RESIDUAL-ANISOTROPY WINDOW FOR PRECESSIONAL VOLTAGE SWITCHING

RESULT

An undamped macrospin starts in equilibrium at in-plane field H > 0 and perpendicular anisotropy field H_k0 > H. A voltage pulse changes the anisotropy field to H_p. With h = H/H_k0, the spin can cross the equator during the pulse only if

−2H/(1 − h) < H_p < 2H/(1 + h).

If H_p lies in this window and the pulse lasts long enough, the spin does cross.

CONVENTIONS

• Unit magnetization m = (x, y, z). Film normal along z, applied field along +x. The equator is z = 0.
• Energy density: E = −μ0 Ms (H x + ½ H_k z²). H_k is the net perpendicular anisotropy field, demagnetization included. H_k > 0 favours the normal, H_k < 0 the plane.
• Motion: dm/dt = −γμ0 m × H_eff, with γ > 0 and H_eff = (H, 0, H_k z).
• Rectangular pulse: H_k jumps from H_k0 to H_p and stays there. H does not change.
• Shorthand: p = H_p/(2H), τ = γμ0Ht. A prime means d/dτ.

Components during the pulse:

x′ = −2p y z
y′ = z(2p x − 1)
z′ = y

Starting point. Insert z² = 1 − x² − y² into E with H_k = H_k0:

E/(μ0 Ms H_k0) = ½[(x − h)² + y²] − ½(1 + h²).

The minimum is at x = h, y = 0, so z = ±z₀ with z₀² = 1 − h². Take z = +z₀. The map (x, y, z) → (x, −y, −z) preserves the equations of motion, so the other start gives the same window.

DERIVATION 1: ORBITS AS CIRCLES

Step 1. Energy is conserved. During the pulse dE/dt = −μ0 Ms H_eff · dm/dt = 0, because dm/dt is perpendicular to H_eff. In units of μ0 Ms H:

−x − p z² = −h − p(1 − h²).

Step 2. Project on the x–y plane. Insert z² = 1 − x² − y². For p ≠ 0, complete the square:

(x − c)² + y² = (h − c)², c = 1/(2p) = H/H_p.

The projected orbit lies on a circle centred at (c, 0). The circle cuts the x axis at the start, x = h, and at x = 2c − h. The equator projects onto the unit circle.

Step 3. Compare the two circles. The point of the orbit circle farthest from the origin is at distance

|c| + |h − c| = max(h, |2c − h|).

Since h < 1, there are three cases.

a) |2c − h| < 1. The orbit circle lies inside the unit circle. z never vanishes: no crossing.

b) |2c − h| = 1. The circles touch at (1, 0) or (−1, 0). There y = z = 0, so x′ = y′ = z′ = 0. By uniqueness of solutions, a moving spin cannot reach a stationary point in finite time: no crossing.

c) |2c − h| > 1. The orbit circle leaves the unit disc. Both arcs from the start meet the unit circle at y ≠ 0.

Step 4. Show that case c gives a crossing. Stationary points need y = 0 and z(2p x − 1) = 0. They are x = ±1 on the equator and, if |c| < 1, x = c off it. None lies on the arc from the start to the equator: the arc ends at y ≠ 0, and c is the centre of a circle of nonzero radius. The speed on this closed arc therefore has a positive minimum, and the equator is reached in finite time. There z′ = y ≠ 0, so z changes sign.

Step 5. Turn |2c − h| > 1 into a window.

• H_p > 0: 2c − h > −1 already holds. The condition is 2c > 1 + h, so H_p < 2H/(1 + h).
• H_p < 0: 2c − h < 0. The condition is 2c − h < −1, so 2H/|H_p| > 1 − h and H_p > −2H/(1 − h).
• H_p = 0: the orbit projects onto the line x = h, which meets the unit circle at y = ±z₀. The spin precesses about x at constant rate and crosses.

The three ranges join into the stated window. ∎

DERIVATION 2: EQUATION OF MOTION FOR z

Step 1. Eliminate x. From z′ = y, x′ = −2p z z′. Integrate from the start:

x = h + p(z₀² − z²).

Step 2. Eliminate y. z″ = y′ gives

z″ = z[2p h − 1 + 2p²(z₀² − z²)].

This is a particle on a line with a linear and a cubic force. It starts at z = z₀ with z′ = y = 0.

Step 3. Multiply by 2z′ and integrate from the start:

z′² = (z₀² − z²)[A − p²(z₀² − z²)], A = 1 − 2hp.

Step 4. Necessity. At z = 0 the right side is z₀²(A − p²z₀²), which must not be negative. If it is zero, then z = 0 and z′ = 0 together. The unique solution through that state is z = 0 at all times, which contradicts the start. Hence a crossing requires

A − p²z₀² > 0.

Step 5. Sufficiency. Let A − p²z₀² > 0. Then A > 0, and at the start z″ = −A z₀ < 0, so z decreases. For 0 ≤ z < z₀ the square bracket in step 3 is at least A − p²z₀² > 0, so z′ cannot vanish before z = 0. With z = z₀ cos φ, the time to the equator is

τ_c = ∫₀^(π/2) dφ/√(A − p²z₀² sin²φ) = K(κ)/√A, κ = p²z₀²/A.

K(κ) = ∫₀^(π/2) dφ/√(1 − κ sin²φ) is the complete elliptic integral of the first kind. It is finite because 0 ≤ κ < 1. At z = 0, z′ ≠ 0, so the spin crosses.

Step 6. Factor the condition with z₀² = 1 − h²:

A − p²z₀² = [1 − (1 + h)p][1 + (1 − h)p] > 0.

The coefficient of p² is negative, so p must lie between the roots:

−1/(1 − h) < p < 1/(1 + h).

Multiplication by 2H gives the stated window. ∎

NUMBERS: EXAMPLE FREE LAYER

Given: μ0H_k0 = 600 mT, μ0H = 50 mT. Then h = 0.0833.

Lower edge: μ0H_p = -109.1 mT
Upper edge: μ0H_p = 92.3 mT

The pulse must lower μ0H_k by more than 507.7 mT and by less than 709.1 mT. The smaller value is 84.6 % of the initial anisotropy field.

Four trial pulses, tested with 2c − h = 2H/H_p − h:

μ0H_p = 80 mT: 2c − h = 1.17, crosses.
μ0H_p = 100 mT: 2c − h = 0.917, does not cross; smallest z = 0.400.
μ0H_p = −100 mT: 2c − h = −1.08, crosses.
μ0H_p = −125 mT: 2c − h = −0.883, does not cross; smallest z = 0.469.

In the two failed cases the spin turns back at x = 2c − h, y = 0, where z = √(1 − (2c − h)²).

The plot below shows both edges of the window against μ0H at fixed μ0H_k0 = 600 mT, with the four trial pulses marked at μ0H = 50 mT. A sufficiently long pulse takes the spin across the equator if its residual field lies between the two curves. The window widens as H grows, and its lower edge moves away from zero faster than its upper edge.

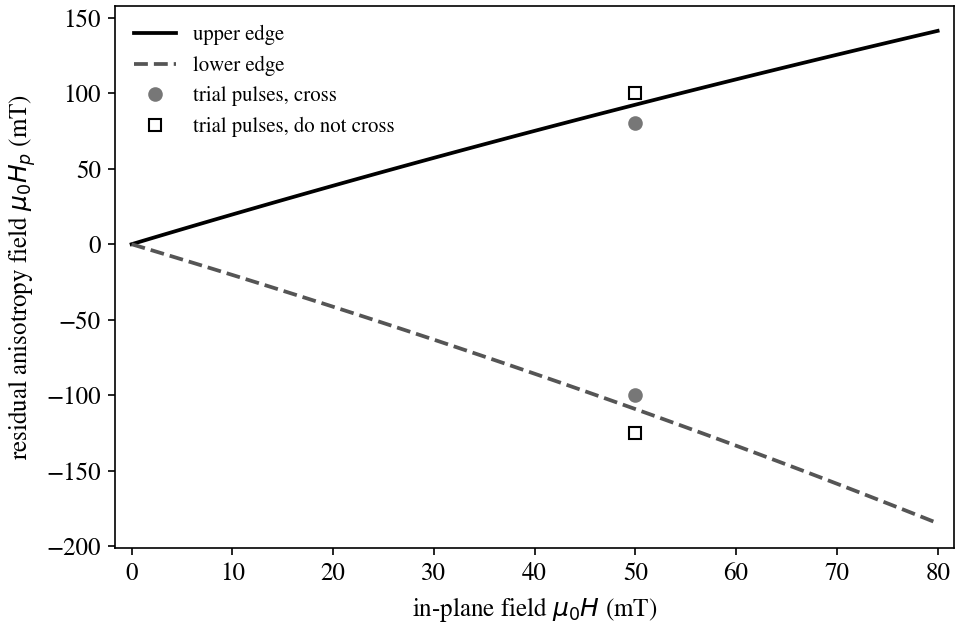

Crossing time. Take γ = gμ_B/ħ with an assumed g = 2. Then t_c = K(κ)/(γμ0H√A).

μ0H_p = 0: t_c = 0.179 ns
μ0H_p = 80 mT: t_c = 0.260 ns

The second pulse must last longer to reach the equator, although both residual fields lie in the window.

WHAT EACH ROUTE ASSUMES

Both routes:
• one rigid macrospin with 0 < H < H_k0;
• anisotropy energy quadratic in z, field exactly in the plane;
• start exactly in equilibrium, rectangular pulse, constant H;
• no damping, thermal field or current-induced torque.

Derivation 1:
• E has no explicit time dependence during the pulse, so it is conserved;
• |m| = 1 along the whole orbit, which permits the projection;
• the equations of motion enter to locate stationary points and to show that the arc is traversed.

Derivation 2:
• the three torque equations and the initial values x = h, y = 0, z = z₀;
• |m| = 1 at the start, to set z₀² = 1 − h²;
• no energy function after the starting point is fixed.

Necessity holds for any pulse length. Sufficiency requires a pulse longer than t_c.